# Interplanar spacing as a quadratic form: the $0 0 0 2$ and $10\bar{1}5$ reflections of a wurtzite layer

## Problem

A model layer of wurtzite GaN has a uniform hexagonal lattice with parameters $a$ and $c$, and its surface is parallel to $(0 0 0 1)$. X-rays of wavelength $\lambda$ = 0.154 nm give two diffraction peaks:

| Label | Reflection | Scattering angle $2\theta$ |
|---|---|---|
| 1 | $0 0 0 2$ | 34.50° |
| 2 | $10\bar{1}5$ | 104.70° |

The readings are made up for the exercise, so all numerical results describe the model layer. Each reading of $2\theta$ has an error of at most $\varepsilon$ = 0.01°. Take the wavelength as free of error, the scattering as elastic and kinematic, and the refractive index as 1.

1. Show that a reciprocal lattice vector is normal to the planes with the same indices, and express their spacing through the metric of the lattice.
2. Write out the spacing formula for hexagonal axes and for rhombohedral axes.
3. Find the two spacings and the parameters $c$ and $a$.
4. Find the tilt of the $(10\bar{1}5)$ planes against the surface and the angles of incidence at which they reflect.
5. Find, to first order, the largest errors in $c$ and $a$.

## Conventions

The primitive basis vectors are $\mathbf a,\mathbf b,\mathbf c$, also written $\mathbf a_1,\mathbf a_2,\mathbf a_3$. The reciprocal basis $\mathbf a^*,\mathbf b^*,\mathbf c^*$ is defined without a factor $2\pi$:

$$\mathbf a_i^*\cdot\mathbf a_j=\delta_{ij}.$$

Hexagonal axes have $|\mathbf a|=|\mathbf b|=a$ with $120^\circ$ between them, and $\mathbf c$, of length $c$, perpendicular to both. In the four-index symbol $hkil$ the third index is $i=-(h+k)$ and is dropped for calculation. Thus $0 0 0 2$ has $(h,k,l)=(0,0,2)$ and $10\bar{1}5$ has $(h,k,l)=(1,0,5)$.

## Solution

### 1. Normal and spacing

For integers $h,k,l$, not all zero, define

$$\mathbf H=h\,\mathbf a^*+k\,\mathbf b^*+l\,\mathbf c^*.$$

A point $\mathbf r=x\,\mathbf a+y\,\mathbf b+z\,\mathbf c$ then has $\mathbf H\cdot\mathbf r=hx+ky+lz$. The family $(hkl)$ is the set of planes

$$hx+ky+lz=m,\qquad m=0,\pm1,\pm2,\dots$$

The plane $m=1$ cuts the axes at $\mathbf a/h$, $\mathbf b/k$ and $\mathbf c/l$; a zero index means that it is parallel to that axis.

Two points $\mathbf r$ and $\mathbf r'$ in the same plane satisfy $\mathbf H\cdot(\mathbf r-\mathbf r')=0$, so **$\mathbf H$ is normal to $(hkl)$**. Projecting $\mathbf r$ on the unit normal $\mathbf H/|\mathbf H|$ puts plane $m$ at the signed distance $m/|\mathbf H|$ from the origin. Neighbouring planes are therefore separated by

$$d_{hkl}=\frac{1}{|\mathbf H|}.$$

We keep common factors in the indices. Multiplying all three by a positive integer $n$ divides the spacing by $n$, so $d_{0 0 0 2}$ is half of $d_{0 0 0 1}$.

Collect the indices in the column $\mathbf h=(h,k,l)^{\mathsf T}$, and define the direct and reciprocal metrics by $G_{ij}=\mathbf a_i\cdot\mathbf a_j$ and $G^*_{ij}=\mathbf a_i^*\cdot\mathbf a_j^*$. Expanding $\mathbf H\cdot\mathbf H$ gives the quadratic form

$$\frac{1}{d_{hkl}^2}=\mathbf h^{\mathsf T}G^*\,\mathbf h. \tag{1}$$

To find $G^*$, let the columns of the matrices $A$ and $B$ hold the Cartesian components of the direct and reciprocal basis vectors. The definition of the reciprocal basis says $B^{\mathsf T}=A^{-1}$. Since $G=A^{\mathsf T}A$,

$$G^*=B^{\mathsf T}B=A^{-1}(A^{-1})^{\mathsf T}=G^{-1}.$$

Equation (1) holds for any three linearly independent basis vectors.

### 2. Hexagonal and rhombohedral axes

For hexagonal axes $\mathbf a\cdot\mathbf b=-a^2/2$. The block of $G$ belonging to $\mathbf a$ and $\mathbf b$ has determinant $3a^4/4$, and inversion gives

$$G=\begin{pmatrix}a^2&-a^2/2&0\\-a^2/2&a^2&0\\0&0&c^2\end{pmatrix},\qquad G^*=\begin{pmatrix}\frac{4}{3a^2}&\frac{2}{3a^2}&0\\ \frac{2}{3a^2}&\frac{4}{3a^2}&0\\ 0&0&\frac{1}{c^2}\end{pmatrix}.$$

The off-diagonal element enters equation (1) twice, so

$$\frac{1}{d_{hkl}^2}=\frac{4(h^2+hk+k^2)}{3a^2}+\frac{l^2}{c^2}. \tag{2}$$

Rhombohedral axes have three equal lengths $a_R$ and the same angle $\alpha$ between each pair. The diagonal elements of $G$ are $a_R^2$ and the others are $a_R^2\cos\alpha$, which gives

$$\det G=a_R^6\,(1-3\cos^2\alpha+2\cos^3\alpha)=a_R^6\,(1-\cos\alpha)^2(1+2\cos\alpha).$$

This is positive for $0<\alpha<120^\circ$. The diagonal cofactors are $a_R^4\sin^2\alpha$ and the off-diagonal cofactors are $a_R^4(\cos^2\alpha-\cos\alpha)$. Dividing them by the determinant gives $G^*$, and with indices referred to the rhombohedral axes,

$$\frac{1}{d_{hkl}^2}=\frac{(h^2+k^2+l^2)\sin^2\alpha+2(hk+kl+lh)(\cos^2\alpha-\cos\alpha)}{a_R^2\,(1-3\cos^2\alpha+2\cos^3\alpha)}. \tag{3}$$

At $\alpha=90^\circ$, equation (3) reduces to the cubic form $(h^2+k^2+l^2)/a_R^2$. The layer is indexed on hexagonal axes, so the remaining parts use equation (2).

### 3. Spacings and lattice parameters

Let $\mathbf s_0$ and $\mathbf s$ be unit vectors along the incident and diffracted beams, with the angle $2\theta$ between them. The Laue condition for elastic scattering is $(\mathbf s-\mathbf s_0)/\lambda=\mathbf H$. Since $|\mathbf s-\mathbf s_0|=2\sin\theta$, its magnitude is Bragg's law,

$$d=\frac{\lambda}{2\sin\theta}. \tag{4}$$

Halving the readings gives $\theta_1$ = 17.25° and $\theta_2$ = 52.35°. Then

- $d_1=d_{0 0 0 2}$ = 0.154 nm / (2 × 0.29654) = 0.25966 nm,
- $d_2=d_{10\bar{1}5}$ = 0.154 nm / (2 × 0.79176) = 0.097252 nm.

For these two reflections equation (2) reads

$$\frac{1}{d_1^2}=\frac{4}{c^2},\qquad \frac{1}{d_2^2}=\frac{4}{3a^2}+\frac{25}{c^2}. \tag{5}$$

The first relation gives $c=2d_1$ = **0.51932 nm**. In the second, $25/c^2$ is the squared component of $\mathbf H_2$ along $\mathbf c$. The remainder is the squared component in the surface plane:

$H_\parallel^2=1/d_2^2-25/c^2$ = 105.731 nm⁻² − 92.698 nm⁻² = 13.033 nm⁻².

Setting this equal to $4/(3a^2)$ gives $a=2/(\sqrt3\,H_\parallel)$ = **0.3198 nm**. The axial ratio is $c/a$ = 1.624.

### 4. Tilt and angles of incidence

The angle $\varphi$ between the two families of planes is the angle between their normals. The reciprocal metric supplies the scalar product, $\mathbf H_1\cdot\mathbf H_2=\mathbf h_1^{\mathsf T}G^*\mathbf h_2=10/c^2$. With $d_1=c/2$,

$$\cos\varphi=d_1d_2\,\frac{10}{c^2}=\frac{5d_2}{c}. \tag{6}$$

Numerically, $\cos\varphi$ = 5 × 0.097252 nm / 0.51932 nm = 0.9363, so $\varphi$ = **20.55°**. Because the surface is parallel to $(0 0 0 1)$, this is also the tilt against the surface.

Take both beams in the plane that contains the surface normal and $\mathbf H_2$. Each beam makes the angle $\theta_2$ with the reflecting planes, so the angle of incidence, measured from the surface, is

- $\omega=\theta_2-\varphi$ = 31.80°, with exit angle $\theta_2+\varphi$, or
- $\omega=\theta_2+\varphi$ = 72.90°, with exit angle $\theta_2-\varphi$.

Since $\theta_2>\varphi$, both beams lie above the surface in either setting. For $0 0 0 2$ the tilt is zero and $\omega=\theta_1$.

### 5. Errors

At fixed wavelength, differentiating equation (4) gives $\delta d/d=-\cot\theta\,\delta\theta$, with $\delta\theta$ in radians. Hence

$$\frac{\delta c}{c}=-\cot\theta_1\,\delta\theta_1.$$

By equations (5) and (6), the terms $25/c^2$ and $4/(3a^2)$ make up the fractions $\cos^2\varphi$ and $\sin^2\varphi$ of $1/d_2^2$. Differentiating the second relation in (5) therefore gives

$$\frac{\delta d_2}{d_2}=\sin^2\varphi\,\frac{\delta a}{a}+\cos^2\varphi\,\frac{\delta c}{c}.$$

Solving for the change in $a$,

$$\frac{\delta a}{a}=\cot^2\varphi\,\cot\theta_1\,\delta\theta_1-\frac{\cot\theta_2}{\sin^2\varphi}\,\delta\theta_2. \tag{7}$$

Each Bragg angle has an error of at most $\varepsilon/2$ = 8.73 × 10⁻⁵ rad. The error in $a$ is largest when $\delta\theta_1$ and $\delta\theta_2$ have opposite signs, so that the two terms in equation (7) add. To first order,

- $|\delta c|\le$ 0.5193 nm × 3.22 × 8.73 × 10⁻⁵ = **0.15 pm**,
- $|\delta a|\le$ 0.3198 nm × (22.9 + 6.26) × 8.73 × 10⁻⁵ = **0.81 pm**.

The bound on the relative error of $a$ is 9.1 times that of $c$. The factor $1/\sin^2\varphi$ in both terms of equation (7) amplifies the reading errors, because the term containing $a$ supplies a fraction of just 0.123 of $1/d_2^2$. The larger contribution to the error in $a$, with coefficient 22.9 against 6.26, comes from the $0 0 0 2$ reading, which enters through the subtraction of $25/c^2$.

The contribution of the $0 0 0 2$ reading grows as $l^2$ when the second reflection is taken to be $10\bar{1}l$, and it overtakes that of the second reading between $l=2$ and $l=3$. The plot shows both contributions to the bound on $|\delta a|$ from equation (7) and their sum, with $l$ treated as continuous and $a$, $c$, $\lambda$ and $\varepsilon$ = 0.01° held fixed. A lower $l$ means more steeply tilted planes and a smaller bound: 0.24 pm at $l=2$, against 0.81 pm at $l=5$.

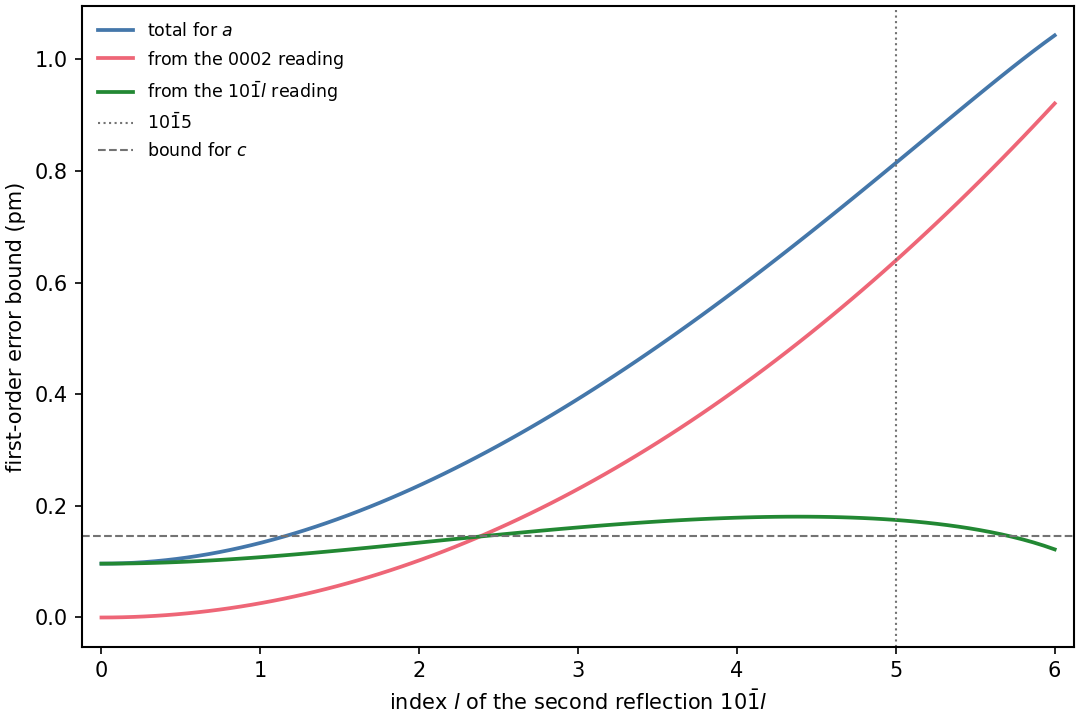

